# Coherence-limited fringe count of Lloyd's mirror

A Lloyd's mirror writes a grating by folding part of a collimated beam onto the rest of it. Both parts carry the same spectrum, but their path difference grows with distance from the mirror edge, and a finite linewidth therefore washes out the distant fringes. For a Gaussian line of centre wavelength $\lambda_0$ and full width at half maximum (FWHM) $\Delta\lambda\ll\lambda_0$, the derivation below gives

$$
V(m)=V_0\exp\!\left[-\frac{(\pi m\,\Delta\lambda/\lambda_0)^2}{4\ln 2}\right].
$$

Here $m$ is the path difference in units of $\lambda_0$, and $V_0$ is the visibility at the mirror edge. The mirror edge is dark, so integer $m$ marks dark fringes, and the $j$-th bright fringe has $m=j-\tfrac12$. At a given $m$ and a given $\Delta\lambda/\lambda_0$, the visibility does not depend on the grating period.

## Premises and conventions

1. The substrate is the plane $z=0$, with the light arriving from $z>0$. The mirror is the plane $x=0$, perpendicular to the substrate and touching it at $x=0$. The grating forms at $x>0$.
2. The incident light is a plane wave at each wavelength, with one common direction at angle $\theta$ to the substrate normal. It travels towards the mirror and the substrate. Diffraction at the mirror's ends is left out of the model.
3. The electric field points along $y$, parallel to both surfaces, so the direct and reflected fields are parallel.
4. The mirror multiplies the field amplitude by $-\rho$, with $0<\rho\le 1$ constant over the line and the same for all $\theta$. The minus sign is a phase shift of $\pi$.
5. The medium above the substrate has refractive index 1. The two waves meet the substrate at the same angle $\theta$, so they share one transmission factor. This factor and the resist response are taken as constant over the line, and they cancel from the visibility.
6. The exposure is long enough for different wavelengths to add in intensity.

The wavenumber is $\sigma=1/\lambda$, without a factor $2\pi$.

## Step 1: the path difference

Take a point $P=(x,0)$ on the substrate. The reflected ray that reaches $P$ leaves the mirror at $M=(0,h)$. It makes the angle $\theta$ with the substrate normal, so $h=x/\tan\theta$, and its length from $M$ to $P$ is $x/\sin\theta$.

The direct wave travels along the unit vector $(-\sin\theta,-\cos\theta)$. From its wavefront through $M$ to the point $P$ it covers the projection of $P-M=(x,-h)$ on that vector:

$$
h\cos\theta-x\sin\theta=\frac{x\cos^2\theta}{\sin\theta}-x\sin\theta .
$$

The reflected path is longer by

$$
\delta(x)=\frac{x}{\sin\theta}-\frac{x\cos^2\theta}{\sin\theta}+x\sin\theta=2x\sin\theta ,
$$

because $1-\cos^2\theta=\sin^2\theta$.

## Step 2: fringes at one wavenumber

On the substrate, the direct field is proportional to $e^{-2\pi i\sigma x\sin\theta}$ and the reflected field to $-\rho\,e^{+2\pi i\sigma x\sin\theta}$. The squared modulus of their sum is

$$
I_\sigma(x)\propto 1+\rho^2-2\rho\cos(4\pi\sigma x\sin\theta).
$$

The cosine repeats when $2\sigma x\sin\theta$ grows by 1. At the line centre $\sigma_0=1/\lambda_0$ the period is therefore

$$
p=\frac{\lambda_0}{2\sin\theta}.
$$

Define the order coordinate

$$
m=\frac{x}{p}=\frac{2x\sin\theta}{\lambda_0}=\frac{\delta(x)}{\lambda_0}.
$$

This is the point at which the period drops out: moving one period along the substrate adds one centre wavelength of path, whatever $\theta$ is. The minus sign in front of the cosine places minima at $m=0,1,2,\dots$ and maxima at $m=\tfrac12,\tfrac32,\dots$

## Step 3: the spectrum

Let the spectral density per unit wavenumber be Gaussian with FWHM $\Delta\sigma$. With

$$
q=\frac{\Delta\sigma}{\sigma_0},\qquad \sigma=\sigma_0(1+qu),
$$

the density is proportional to $e^{-au^2}$ with $a=4\ln 2$. At $u=\pm\tfrac12$ it equals $e^{-\ln 2}=\tfrac12$, as the definition of FWHM requires.

The integrals below run over all $u$. The added part, $\sigma<0$, carries the fraction $\tfrac12\,\mathrm{erfc}(2\sqrt{\ln 2}/q)$ of the total. This fraction rises with $q$, and at $q=1/10$ it is 6.5 × 10⁻¹²³. It is dropped for the narrow lines treated here.

The width in wavelength is the distance between the two half-maximum points:

$$
\Delta\lambda=\frac{1}{\sigma_0(1-q/2)}-\frac{1}{\sigma_0(1+q/2)}
=\lambda_0\,\frac{q}{1-q^2/4}.
$$

Hence $q=(\Delta\lambda/\lambda_0)(1-q^2/4)$. Since $q<\Delta\lambda/\lambda_0$, replacing $q$ by $\Delta\lambda/\lambda_0$ makes a relative error below $(\Delta\lambda/\lambda_0)^2/4$.

## Step 4: adding the wavelengths

In the new variables, the phase of Step 2 is

$$
4\pi\sigma x\sin\theta=2\pi m(1+qu).
$$

The intensity is the average of $I_\sigma$ over the line. Expand

$$
\cos(2\pi m+2\pi mqu)=\cos(2\pi m)\cos(2\pi mqu)-\sin(2\pi m)\sin(2\pi mqu).
$$

The second term is odd in $u$ and averages to zero over the even density. The first requires the integral

$$
J(b)=\int_{-\infty}^{\infty}e^{-au^2}\cos(bu)\,du,\qquad b=2\pi mq .
$$

Differentiate with respect to $b$ and integrate by parts, using $u\,e^{-au^2}=-\tfrac{1}{2a}\tfrac{d}{du}e^{-au^2}$:

$$
J'(b)=-\int_{-\infty}^{\infty}u\,e^{-au^2}\sin(bu)\,du=-\frac{b}{2a}J(b).
$$

The boundary terms vanish because the Gaussian does. The solution is $J(b)=J(0)\,e^{-b^2/(4a)}$, with $J(0)=\sqrt{\pi/a}$. Dividing by $J(0)$ normalises the average:

$$
G(m)=\frac{J(b)}{J(0)}=\exp\!\left[-\frac{4\pi^2m^2q^2}{16\ln 2}\right]
=\exp\!\left[-\frac{(\pi mq)^2}{4\ln 2}\right].
$$

The total intensity is therefore

$$
I(x)\propto(1+\rho^2)\left[1-V(m)\cos(2\pi m)\right],\qquad
V(m)=V_0\,G(m),\qquad V_0=\frac{2\rho}{1+\rho^2}.
$$

The visibility is defined by the upper and lower envelopes $I_\pm\propto(1+\rho^2)(1\pm V)$ of the pattern:

$$
\frac{I_+-I_-}{I_++I_-}=V(m).
$$

Setting $q=\Delta\lambda/\lambda_0$ gives the formula stated at the start.

The same result can be read as a slip between gratings. At wavelength $\lambda$, order $m$ lies at $x=m\lambda/(2\sin\theta)$. The two half-maximum wavelengths thus place it at points separated by $m\,\Delta\lambda/(2\sin\theta)=(m\,\Delta\lambda/\lambda_0)\,p$. The fraction of a period by which the gratings have slipped, $m\,\Delta\lambda/\lambda_0$, sets the visibility.

## Step 5: from visibility to fringe count

Let the process require $V\ge V_{\min}$, with $V_{\min}<V_0$. Taking the logarithm of $V_0G(m_c)=V_{\min}$ gives

$$
\frac{(\pi m_c\,\Delta\lambda/\lambda_0)^2}{4\ln 2}=\ln\frac{V_0}{V_{\min}},
$$

and therefore

$$
m_c=\frac{2}{\pi}\,\frac{\lambda_0}{\Delta\lambda}\sqrt{\ln 2\;\ln\frac{V_0}{V_{\min}}}.
$$

Since $V$ falls as $m$ grows, all orders up to $m_c$ qualify. The $j$-th bright fringe qualifies when $j-\tfrac12\le m_c$, so the number of usable bright fringes is

$$
N=\left\lfloor m_c+\tfrac12\right\rfloor .
$$

The count does not contain the period, but the width of the usable grating does:

$$
x_c=m_c\,p .
$$

Halving the period by changing $\theta$, with $\lambda_0$, $\Delta\lambda$, $V_0$ and $V_{\min}$ fixed, keeps the count and halves the width.

The mirror must also be tall enough. A mirror of height $H$ sends reflected light no farther than $x=H\tan\theta$. Coherence sets the count when

$$
m_c<\frac{H\tan\theta}{p},
$$

provided that the direct beam covers the same area. The smallest mirror height that serves all orders up to $m_c$ is $H_{\min}=m_c\,p/\tan\theta$.

## Step 6: what the single direction contributes

The independence from the period rests on premise 2. To see this, keep one wavenumber $\sigma_0$ and let mutually incoherent plane waves arrive in the plane of incidence. Let their values of $\sin\theta$ follow a Gaussian of FWHM $\Delta s$ about $s_0=\sin\theta_0$. With $p=\lambda_0/(2s_0)$ and $\sin\theta=s_0(1+wv)$, where $w=\Delta s/s_0$, the phase is $2\pi m(1+wv)$. This is the phase of Step 4 with $w$ in place of $q$, so the visibility is multiplied by

$$
G_\theta(m)=\exp\!\left[-\frac{(\pi m\,\Delta s/s_0)^2}{4\ln 2}\right].
$$

For a small angular FWHM $\Delta\theta$, the first-order relation $\Delta s=\cos\theta_0\,\Delta\theta$ gives $\Delta s/s_0=\Delta\theta/\tan\theta_0$. This ratio depends on $\theta_0$ and hence on the period. The directional factor taken alone equals the spectral factor when

$$
\Delta\theta=\frac{\Delta\lambda}{\lambda_0}\tan\theta_0 .
$$

A collimator whose angular spread is far below this value approaches premise 2.

## Numerical illustration: a filtered i-line

Model the filtered mercury i-line as a single Gaussian line at 365 nm with an assumed FWHM of 2 nm. The mirror has an assumed amplitude factor $\rho=$ 0.95 and a height of 10 mm. The process is to accept fringes with a visibility of at least 0.5.

**Edge visibility and linewidth.** The mirror gives $V_0=$ 0.9987. The relative linewidth is $\Delta\lambda/\lambda_0=$ 0.00548, and the bound on the relative error from Step 3 is 7.5 × 10⁻⁶.

**Count.** The limiting order is $m_c=$ 80.46, which gives $N=$ 80 usable bright fringes. The last of them has a visibility of 0.5082, and the next one has 0.4996, below the requirement.

How many orders stay usable if the filter passes a narrower or a broader line? The figure shows $V(m)$ for linewidths $\Delta\lambda$ of 1, 2 and 4 nm, with $\lambda_0=$ 365 nm and $\rho=$ 0.95 held fixed. Each doubling of the linewidth halves the order at which the visibility falls to $V_{\min}=$ 0.5.

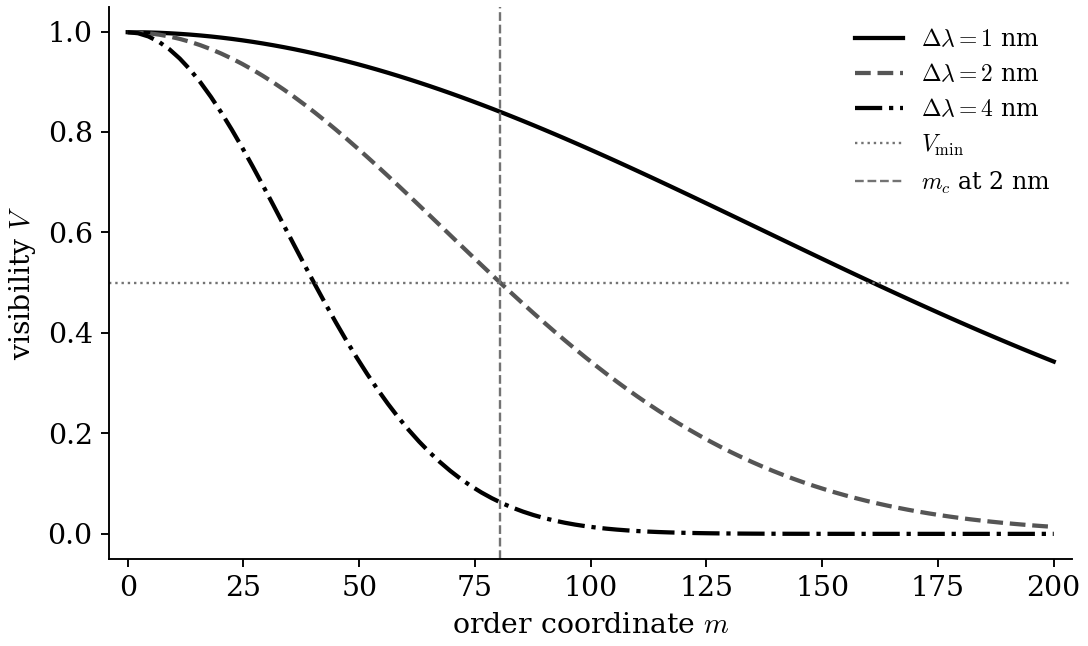

**Two periods.** The same count applies to both gratings in the table, while their dimensions differ.

| Quantity | First grating | Second grating |
|---|---|---|
| Period $p$ (nm) | 400 | 250 |
| Angle $\theta$ (degrees) | 27.1 | 46.9 |
| Usable width $x_c$ (µm) | 32.2 | 20.1 |
| Smallest mirror height $H_{\min}$ (µm) | 62.8 | 18.8 |
| Angular FWHM with equal washout (mrad) | 2.81 | 5.85 |

Both values of $H_{\min}$ are below the mirror height, so coherence, and not the mirror, sets the count in this model.

**Check of the line shape.** If the density is instead Gaussian per unit wavelength, with the same centre and FWHM, direct numerical integration at $m_c$ gives a visibility of 0.5000. It agrees with the required 0.5 to within one part in a thousand, so the count formula serves either convention at this linewidth.